\section*{How a copper neck model stretches and softens in a magnetic field}

\subsection*{The question}

A crystal with the elastic constants of copper, a chip wiring metal, carries a tensile stress along [111]. A magnetic flux density $B$ points along the same axis. Its length and its sound velocity oscillate as $B$ is swept. The starting conditions are 10 T and 2 K. Predict the sign and size of the effect of each change below, with everything not named held fixed:
\begin{enumerate}
\item the temperature rises to 4 K;
\item the flux density falls to 5 T;
\item the neck frequency is halved, first at fixed absolute and then at fixed relative sensitivity to strain;
\item a static [111] tension of 20 MPa is added;
\item the sensitivity of the neck to [111] elongation is halved.
\end{enumerate}

\subsection*{The model and its conventions}

The model has one neck-shaped piece of Fermi surface with its axis along [111]. An electron orbit around the neck encloses an extremal area $S$ in wave-vector space. By Onsager's relation, this area sets a frequency $F=\hbar S/(2\pi e)$, measured in tesla. The assumed frequency is 2000 T, and the assumed cyclotron mass $m$ is 0.4 times the free-electron mass.

Tension and elongation are positive. The symbol $\sigma$ is the uniaxial stress along [111], and $\varepsilon$ is the strain along [111]. The magnetization $M$ is the component along $B$, where $B$ is the flux density inside the metal. Temperature and electron number are held fixed when the crystal is strained.

The oscillating part of the energy density is, in its first harmonic,
\begin{equation}
\Omega = A\cos\theta,\qquad \theta=\frac{2\pi F}{B}+\varphi ,
\end{equation}
with $A>0$. The theorem of small increments makes this the oscillating part of the free energy at fixed strain and also at fixed stress, to first order in $\Omega$.

The phase contains the large factor $F/B$. Each derivative that acts on the phase brings down one such factor, while a derivative of $A$ or $\varphi$ does not. The model keeps the leading power of $F/B$, so $A$ and $\varphi$ are treated as constants in the derivatives.

\subsection*{From energy to length}

At fixed temperature the free energy density $g$ obeys
\begin{equation}
dg=-\varepsilon\,d\sigma-M\,dB .
\end{equation}
The oscillating magnetization is therefore
\begin{equation}
M=-\frac{\partial\Omega}{\partial B}=-\frac{2\pi F A}{B^2}\sin\theta .
\end{equation}
Stress acts on the phase through $F$. Define the relative sensitivity $\lambda_\sigma=d\ln F/d\sigma$. The oscillating strain is
\begin{equation}
\varepsilon_{\rm osc}=-\frac{\partial\Omega}{\partial\sigma}
=\frac{2\pi F A}{B}\lambda_\sigma\sin\theta
=-MB\,\lambda_\sigma .
\end{equation}
If tension enlarges the neck, $\lambda_\sigma$ is positive, and the crystal contracts along [111] at fields where $M$ is positive.

\subsection*{From energy to sound velocity}

Take a longitudinal sound wave along [111] with strain amplitude $u$. Its displacement is parallel to $B$, so it leaves areas normal to $B$ unchanged. The flux through them and the flux density can then both stay fixed. Define $\lambda_u=d\ln F/du$ and take $F$ linear in $u$. The wave modulus is the second strain derivative of the energy density, and its oscillating part is
\begin{equation}
\Delta c=\frac{\partial^2\Omega}{\partial u^2}
=-A\left(\frac{2\pi F\lambda_u}{B}\right)^2\cos\theta .
\end{equation}
Differentiating $M$ once more gives
\begin{equation}
\frac{\partial M}{\partial B}=A\left(\frac{2\pi F}{B^2}\right)^2\cos\theta+\frac{4\pi FA}{B^3}\sin\theta .
\end{equation}
The second term has one factor $F/B$ fewer than the first. Its amplitude is smaller by the ratio $B/(\pi F)$, which is 0.00159 at the starting field. To leading order,
\begin{equation}
\Delta c=-B^2\frac{\partial M}{\partial B}\lambda_u^2 .
\end{equation}
With mass density $\rho$ held fixed, $v=\sqrt{c/\rho}$ gives, to first order in $\Delta c$,
\begin{equation}
\frac{\Delta v}{v}=\frac{\Delta c}{2c}
=-\frac{B^2}{2c}\frac{\partial M}{\partial B}\lambda_u^2 .
\end{equation}
The sensitivity enters squared. The crystal softens at fields where $M$ rises with $B$, whatever the sign of $\lambda_u$.

\subsection*{Stress and sound strain the neck differently}

A strain symmetric about the [111] unit vector $\mathbf n$ has the form $\varepsilon_{ij}=\varepsilon_\perp\delta_{ij}+t\,n_in_j$. Here $t$ is the elongation along [111] minus the strain across it. The volume strain is $\Theta=3\varepsilon_\perp+t$. To first order the neck responds as
\begin{equation}
d\ln F=a\,d\Theta+b\,dt .
\end{equation}
The assumed coefficients are $a=$ −2 and $b=$ 8. Expansion at constant $t$ shrinks this neck, while elongation at constant volume enlarges it.

A uniaxial stress has components $\sigma n_in_j$, each equal to $\sigma/3$ in the cubic axes. Hooke's law for a cubic crystal then gives
\begin{equation}
\Theta=\frac{\sigma}{C_{11}+2C_{12}},\qquad t=\frac{\sigma}{2C_{44}} .
\end{equation}
The sound wave instead has strain $u\,n_in_j$, so $\Theta=t=u$. Hence
\begin{equation}
\lambda_\sigma=\frac{a}{C_{11}+2C_{12}}+\frac{b}{2C_{44}},\qquad
\lambda_u=a+b .
\end{equation}
Inserting the wave strain into the elastic energy gives the modulus
\begin{equation}
c=\frac{C_{11}+2C_{12}+4C_{44}}{3} .
\end{equation}

The compiled room-temperature values for copper listed by Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model uses them unchanged at low temperature. They give $c=$ 238 GPa, $\lambda_\sigma=$ 0.0480 per GPa and $\lambda_u=$ 6.

\subsection*{The starting point in numbers}

Let the assumed amplitude of $M$ at the starting conditions be 100 A/m. The energy amplitude follows as $A=M_0B^2/(2\pi F)=$ 0.796 J/m$^3$, where $M_0$ is the amplitude of $M$. The amplitudes of the two responses are
\begin{equation}
\varepsilon_0=M_0B|\lambda_\sigma|,\qquad
V_0=\frac{\pi F M_0\lambda_u^2}{c} .
\end{equation}
The second expression follows from the amplitude $2\pi FM_0/B^2$ of $\partial M/\partial B$. The length oscillates by 48.0 parts per billion on either side of its mean. The modulus oscillates by 45.2 MPa, and the velocity by 95.1 parts per million. These are results of the model neck.

For the predictions it helps to write the amplitudes in terms of $A$ and absolute sensitivities:
\begin{equation}
\varepsilon_0=\frac{2\pi A}{B}\left|\frac{dF}{d\sigma}\right|,\qquad
V_0=\frac{A}{2c}\left(\frac{2\pi}{B}\frac{dF}{du}\right)^2 .
\end{equation}

The first two changes also need the dependence of $A$ on temperature and field. The Lifshitz--Kosevich law gives it for an extremal orbit with nonzero curvature of $S$ along the field, many filled Landau levels and a field-independent Lorentzian level broadening:
\begin{equation}
A=K B^{5/2}\,\frac{X}{\sinh X}\,e^{-X_D},\qquad
X=\frac{2\pi^2k_BTm}{\hbar eB} .
\end{equation}
The constant $K$ depends on neither $T$ nor $B$. The exponent $X_D$ is $X$ with $T$ replaced by the Dingle temperature, which measures the broadening and is assumed to be 1 K.

\subsection*{Change 1: a warmer crystal}

\textbf{Reasoning.} Temperature enters through $A$ alone in this model. Both responses are proportional to $A$, so both shrink by the same factor. Neither changes sign, because $X/\sinh X$ is positive. The factor falls with temperature because thermal smearing averages over the oscillation phase.

\textbf{Calculation.} $X$ rises from 1.18 to 2.35. The common factor is
\begin{equation}
\frac{X_1/\sinh X_1}{X_0/\sinh X_0} ,
\end{equation}
which equals 0.564. The length amplitude becomes 27.0 parts per billion, and the velocity amplitude 53.6 parts per million.

\subsection*{Change 2: a lower field}

\textbf{Reasoning.} Without the damping factors, $A$ scales as $B^{5/2}$. The strain carries a further $1/B$, and the velocity a further $1/B^2$. Thus
\begin{equation}
\varepsilon_0\propto B^{3/2}\frac{X}{\sinh X}e^{-X_D},\qquad
V_0\propto B^{1/2}\frac{X}{\sinh X}e^{-X_D} .
\end{equation}
A lower field also raises $X$ and $X_D$, so both amplitudes fall. The length signal falls further than the velocity signal. At half the field the two reduction factors differ by a factor of 2.

\textbf{Calculation.} The damping factors together contribute 0.313. The length amplitude is multiplied by 0.111 and the velocity amplitude by 0.221. They become 5.31 parts per billion and 21.1 parts per million. This comparison concerns amplitudes: the phase $\theta$ at each field decides the momentary sign.

Flux density $B$ is varied in the plot, which shows the length and velocity amplitudes divided by their values at 10 T. The temperature is held at 2 K, the Dingle temperature at 1 K and the cyclotron mass at 0.4 free-electron masses. Both amplitudes fall as the field is lowered, and the length curve stays below the velocity curve at every field below the starting one.

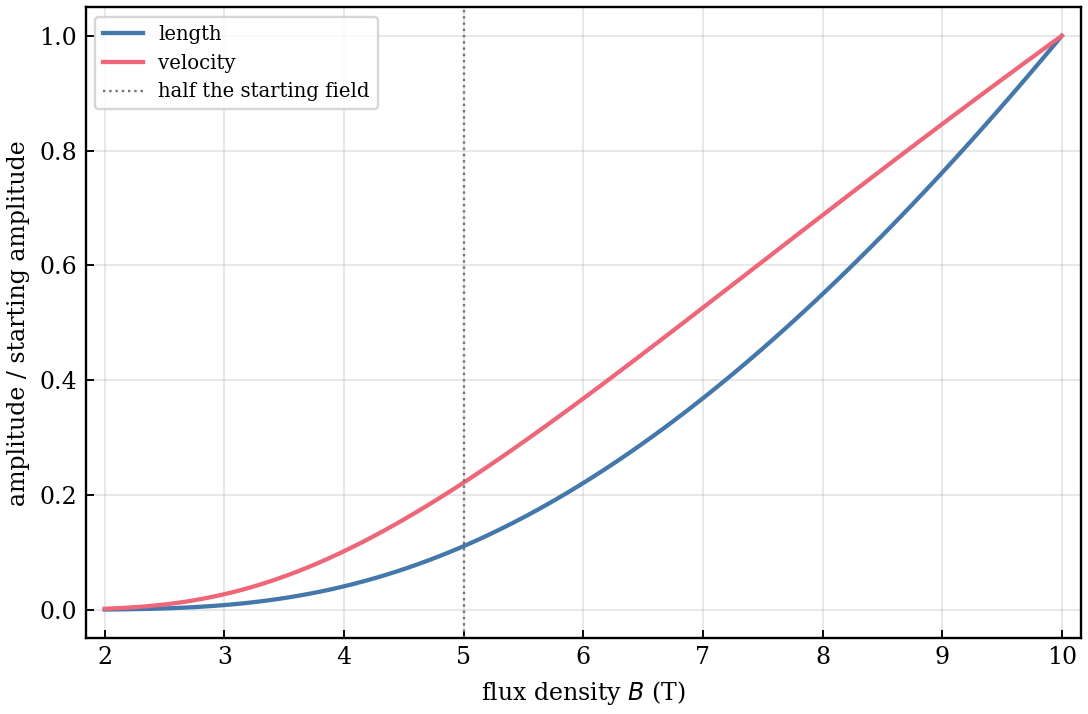

\subsection*{Change 3: a smaller neck}

\textbf{Reasoning.} A smaller $F$ makes $\lambda_\sigma=(1/F)\,dF/d\sigma$ larger if the absolute sensitivity $dF/d\sigma$ stays fixed. This suggests a larger strain. But $M$ is itself proportional to $F$ at fixed $A$, and the two factors cancel in $MB\lambda_\sigma$. The strain stays the same, while the strain per unit magnetization doubles. In the velocity, $\partial M/\partial B$ falls as $F^2$ and $\lambda_u^2$ rises as $1/F^2$, so this response also stays the same.

If the relative sensitivities stay fixed instead, nothing offsets the fall of $M$ and $\partial M/\partial B$. The strain is halved, and the velocity response falls to one quarter.

\textbf{Calculation.} At a frequency of 1000 T and unchanged $A$, the amplitude of $M$ is 50 A/m. With fixed absolute sensitivities, $\lambda_\sigma$ becomes 0.0959 per GPa. The amplitudes are 48.0 parts per billion and 95.1 parts per million, equal to the starting values. With fixed relative sensitivities, they are 24.0 parts per billion and 23.8 parts per million.

At fixed absolute sensitivity, a smaller neck thus has a larger mechanical response relative to the magnetic one. A larger mechanical response at fixed $A$ and $B$ requires a larger absolute sensitivity.

\subsection*{Change 4: an added static tension}

\textbf{Reasoning.} Static stress moves the phase. First tune the field to a maximum of $\Omega$, which lies within one period of the starting field. To leading order that period is $B^2/F=$ 0.0500 T. The numbers below keep the starting value of $B$ in the coefficients.

At this maximum $\sin\theta=0$ and $\cos\theta=1$. The oscillating strain is zero, and the velocity is at its lowest. Since $\lambda_\sigma>0$, tension raises $F$ and advances the phase. The oscillating strain becomes positive, and the velocity begins to rise. The two signs agree: a crystal softened by $\Omega$ must stretch more under added tension.

\textbf{Calculation.} Take $F$ linear in stress and hold the amplitude factors at their unstressed values. The phase advance is
\begin{equation}
\delta=\frac{2\pi F}{B}\lambda_\sigma\sigma ,
\end{equation}
and the responses become
\begin{equation}
\varepsilon_{\rm osc}=\varepsilon_0\sin\delta,\qquad
\frac{\Delta v}{v}=-V_0\cos\delta .
\end{equation}
At 20 MPa the advance is 1.21 rad. The oscillating strain moves from zero to 44.8 parts per billion. The velocity shift moves from −95.1 to −34.0 parts per million.

The smallest tension that fully reverses the sign gives $\delta=\pi$ and equals
\begin{equation}
\sigma_{1/2}=\frac{B}{2F\lambda_\sigma} .
\end{equation}
This stress is 52.1 MPa. Compression of the same size also reverses both responses, because phase shifts of $+\pi$ and $-\pi$ are equivalent.

\subsection*{Change 5: a neck less sensitive to elongation}

\textbf{Reasoning.} Halving $b$ halves the elongation part of each sensitivity. The volume part has the opposite sign and stays whole. The remaining sensitivity is therefore less than half the original. The strain amplitude must fall below one half, and the velocity amplitude, which contains a square, below one quarter.

The velocity is hit harder for a second reason. The volume part takes a larger share of $\lambda_u$ than of $\lambda_\sigma$, because the two loads produce different ratios of $\Theta$ to $t$. For stress this ratio is $2C_{44}/(C_{11}+2C_{12})=$ 0.369, and for the wave it is 1.

\textbf{Calculation.} With $b=$ 4, the sensitivities are $\lambda_\sigma=$ 0.0216 per GPa and $\lambda_u=$ 2. Both remain positive, so the strain keeps its sign at a given phase. Its amplitude is multiplied by 0.449, and the velocity amplitude by 0.111. The new amplitudes are 21.6 parts per billion and 10.6 parts per million.

\subsection*{The answers side by side}

The table gives each new response divided by the old one. The first five rows compare amplitudes. The last row compares responses at the same field, where the minus sign marks a reversal.

\begin{center}
\begin{tabular}{lcc}
\hline
Change & Length & Velocity \\
\hline
Temperature raised to 4 K & 0.564 & 0.564 \\
Field lowered to 5 T & 0.111 & 0.221 \\
$F$ halved, absolute sensitivity fixed & 1 & 1 \\
$F$ halved, relative sensitivity fixed & 1/2 & 1/4 \\
Elongation sensitivity $b$ halved & 0.449 & 0.111 \\
Tension of 52.1 MPa added & $-1$ & $-1$ \\
\hline
\end{tabular}
\end{center}

Temperature scales both signals together, whereas field and strain sensitivity scale them differently. Static stress moves both along their oscillation and can reverse their signs.